# Radial-junction wire cells: collection and voltage penalty

**Conventions**

A p-type wire has a neutral core of radius R and height h. A depleted shell surrounds the core, and a heavily doped n-type emitter surrounds the shell.

- n is the excess electron density in the core, n₀ the equilibrium electron density, D the diffusion coefficient, τ the lifetime and L = √(Dτ) the diffusion length.
- q is the positive elementary charge, k the Boltzmann constant and V the forward voltage.
- I₀ and I₁ are modified Bessel functions. The ratio I₁(R/L)/I₀(R/L) is written ρ.
- Every current density of the wire is a current divided by the core cross section πR². Photocurrent counts as positive.

**Premises**

- Generation G is uniform in the core, and generation outside the core is not counted.
- Recombination in the core is linear, n/τ, and electrons move there by diffusion.
- The two end faces neither collect nor recombine carriers, so n depends on r alone.
- R is held fixed as V changes, and series and shunt resistances are left out.

## Problem 1. Electron profile in the core

Find n(r) in steady state when the core is illuminated and the junction is at voltage V.

**Solution.** The balance of diffusion, recombination and generation is

D (1/r) d/dr(r dn/dr) − n/τ + G = 0.

A particular solution is n = Gτ. The homogeneous equation has the solutions I₀(r/L) and K₀(r/L). K₀ diverges on the axis, so its coefficient is zero.

At the core edge the law of the junction fixes the excess density:

n(R) = n_R = n₀[exp(qV/kT) − 1].

This determines the coefficient of I₀, and

n(r) = Gτ + (n_R − Gτ) I₀(r/L)/I₀(R/L).

For n_R = Gτ the profile is flat and no electron current crosses the core edge.

## Problem 2. Collection efficiency

Find the share η of the generated electrons that reaches the junction at short circuit, and its limits for thin and thick cores.

**Solution.** Since I₀′ = I₁, the outward electron flux at the core edge is

−D dn/dr = (Gτ − n_R)(D/L) ρ at r = R.

At short circuit n_R = 0, and Dτ/L = L turns the flux into G L ρ. The side area 2πRh collects it, while the volume πR²h generates carriers at the rate G. Therefore

η = 2πRh · GLρ / (πR²h · G) = (2L/R) I₁(R/L)/I₀(R/L).

Counting the lost carriers gives the same answer. The recombined share is

(2/R²) ∫₀ᴿ [1 − I₀(r/L)/I₀(R/L)] r dr = 1 − (2L/R) ρ,

because ∫₀ᴿ r I₀(r/L) dr = R L I₁(R/L). The integrand is positive for 0 < r < R, since I₀ increases with r. Hence η < 1.

The limits follow from ρ:

- R ≪ L: ρ = R/(2L) − R³/(16L³) + …, so η = 1 − R²/(8L²) + …
- R ≫ L: ρ → 1, so η → 2L/R. Electrons are then collected from a rim of thickness L.

## Problem 3. Saturation current of the core

Find the current-voltage relation of the core and its saturation current density J₀.

**Solution.** Multiply the edge flux of Problem 2 by q and by the side area, then divide by πR²:

J = q(Gτ − n_R)(D/L)(2h/R) ρ = Jsc − J₀[exp(qV/kT) − 1],

with

Jsc = q G h η,

J₀ = q n₀ (D/L)(2h/R) I₁(R/L)/I₀(R/L).

Inserting η and D/L² = 1/τ gives the compact form

J₀ = η q n₀ h/τ.

For R ≪ L, η → 1 and J₀ → q n₀ h/τ. The whole core volume then recombines at the density set by the junction.

The same η multiplies Jsc and J₀. Under uniform generation their ratio is Jsc/J₀ = Gτ/n₀, which contains neither R nor h.

## Problem 4. Voltage penalty against a thick planar base

Compare the wire with a planar base of the same n₀, D and τ, much thicker than L. Both cells deliver the same Jsc per cross section. Find the difference of their open-circuit voltages when diffusion in the base is the recombination path.

**Solution.** Let z be the distance from the planar junction. In the dark, the solution that vanishes deep in the base is n = n_R exp(−z/L). Its slope at z = 0 gives the planar saturation current density

J₀,pl = q n₀ D/L.

The diffusion equation is linear, so for any generation profile the photocurrent adds to the dark current. Both cells obey Voc = (kT/q) ln(1 + Jsc/J₀), each with its own J₀. For Jsc much larger than both saturation currents, the penalty is

ΔV = Voc,pl − Voc,wire = (kT/q) ln(J₀/J₀,pl) = (kT/q) ln(ηh/L).

For R ≪ L this becomes

ΔV → (kT/q) ln(h/L).

The condition of equal Jsc matters. If the planar base had the same uniform G as the wire, its photocurrent would be qGL. Its ratio Jsc/J₀,pl would be GL²/(n₀D) = Gτ/n₀, equal to that of the wire, and ΔV would vanish. The penalty therefore belongs to a planar cell that reaches the wire's photocurrent with a smaller recombining volume.

## Problem 5. Recombination in the depleted shell

The shell has width W. At a given V, its mean recombination rate per volume is taken equal to that of a planar depletion layer of the same width. The planar layer carries the recombination current density j₂[exp(qV/2kT) − 1], with j₂ independent of V. Find the shell's current, the width W, and Voc when core and shell both recombine.

**Solution.** The planar layer has volume W per unit area. The shell has, per core cross section, the volume

π[(R + W)² − R²]h/(πR²) = (2h/R) W [1 + W/(2R)].

For W ≪ R the prefactor of the shell current is thus

J₂ = (2h/R) j₂,

where 2h/R is the side area divided by the cross section. If the shell dominates in both cells and Jsc ≫ J₂, the penalty at equal Jsc is (2kT/q) ln(2h/R).

The width follows from Gauss's law. With acceptor density N, permittivity ε and full depletion, the field magnitude in the shell is qN(r² − R²)/(2εr). Integrating from R to R + W gives the band bending φ, expressed as a voltage:

φ = (qNR²/2ε)[w + w²/2 − ln(1 + w)], w = W/R.

The emitter is doped so heavily that its own share of φ is left out.

At open circuit the two recombination currents add up to Jsc. With y = exp(qVoc/2kT),

J₀(y² − 1) + J₂(y − 1) = Jsc.

The positive root is

y = {−J₂ + √[J₂² + 4J₀(Jsc + J₀ + J₂)]}/(2J₀), Voc = (2kT/q) ln y.

The planar cell obeys the same formula with J₀,pl and j₂ in place of J₀ and J₂.

## Problem 6. Silicon microwires

Silicon wires of height 100 µm and core radius 1 µm have diffusion lengths from 1 to 10 µm. The temperature is 300 K. Wire and planar cell both deliver Jsc = 30 mA/cm², with the generation rate adjusted accordingly. Find the collection efficiency and the voltage penalty.

The model uses these assumed parameters: D = 10 cm²/s, n₀ = 1000 cm⁻³, N = 10¹⁷ cm⁻³, a zero-bias band bending φ = 0.8 V and j₂ = 10⁻⁸ A/cm². D, n₀ and j₂ stay the same for all L, so a change of L is a change of the core lifetime τ = L²/D.

**Solution.** First check the thin-shell premise. The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute, 300 K). The equation for φ then gives W = 0.103 µm at zero bias, and W/(2R) = 0.0517. Including this correction in J₂ would lower a shell-limited Voc by 2.6 mV. Forward bias reduces φ and with it W, so the correction shrinks further.

Next take diffusion in the core alone, using Problems 2 to 4:

| L (µm) | η | J₀ wire (A/cm²) | J₀ planar (A/cm²) | ΔV (mV) |
|---|---|---|---|---|
| 1 | 0.893 | 1.43 × 10⁻⁹ | 1.60 × 10⁻¹¹ | 116 |
| 3 | 0.986 | 1.76 × 10⁻¹⁰ | 5.34 × 10⁻¹² | 90.3 |
| 10 | 0.999 | 1.60 × 10⁻¹¹ | 1.60 × 10⁻¹² | 59.5 |

The simple form (kT/q) ln(h/L) gives 119 mV at the shortest L and 59.5 mV at the longest. The difference from the table is the term (kT/q) ln η.

In the wire, the density Gτ = n₀Jsc/J₀ is largest at the longest L, where it is 1.87 × 10¹² cm⁻³. This is below a thousandth of N, which supports the linear recombination term.

Now add the depleted shell. The area factor is 2h/R = 200, so J₂ = 2.00 × 10⁻⁶ A/cm². If the shell alone limited both cells, the penalty would be 274 mV. With both paths, Problem 5 gives:

| L (µm) | Voc wire (V) | Voc planar (V) | Penalty (mV) | Shell share of wire recombination |
|---|---|---|---|---|
| 1 | 0.428 | 0.552 | 124 | 0.262 |
| 3 | 0.468 | 0.580 | 112 | 0.571 |
| 10 | 0.492 | 0.610 | 118 | 0.902 |

The last column is J₂(y − 1)/Jsc at open circuit. At the shortest L the core carries more than half of the recombination; at the longest L the shell does.

From the shortest to the longest L, the diffusion penalty falls by 56.6 mV, but the penalty with both paths falls by 5.2 mV. A longer core lifetime lowers J₀ and leaves J₂ unchanged. In this model, recovering more of the voltage at long L therefore calls for a smaller j₂ or a smaller area factor 2h/R.

The penalty with both paths passes through a shallow minimum between L = 3 µm and L = 10 µm, whereas the penalty from core diffusion alone falls throughout. Both are plotted against L for R = 1 µm, h = 100 µm and Jsc = 30 mA/cm², with T, D, n₀ and j₂ held at the values above. The widening gap between the curves is the part of the penalty that the shell adds.

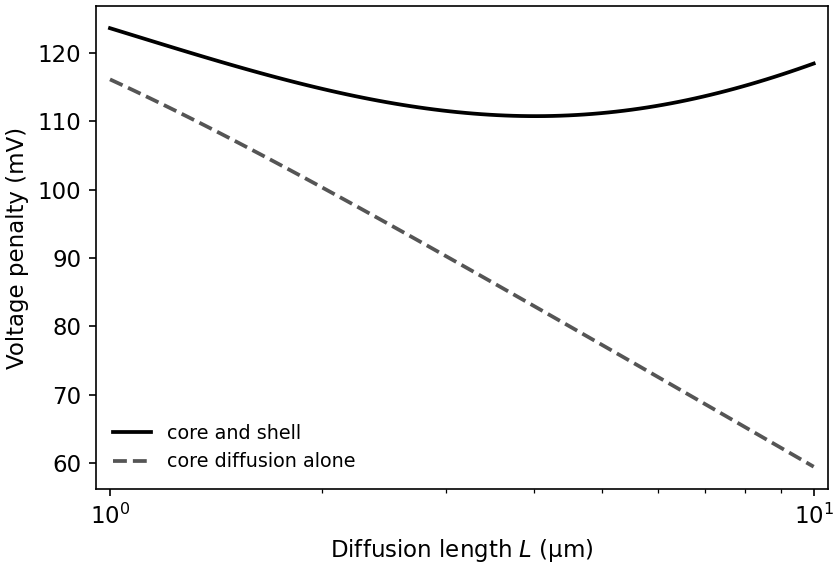

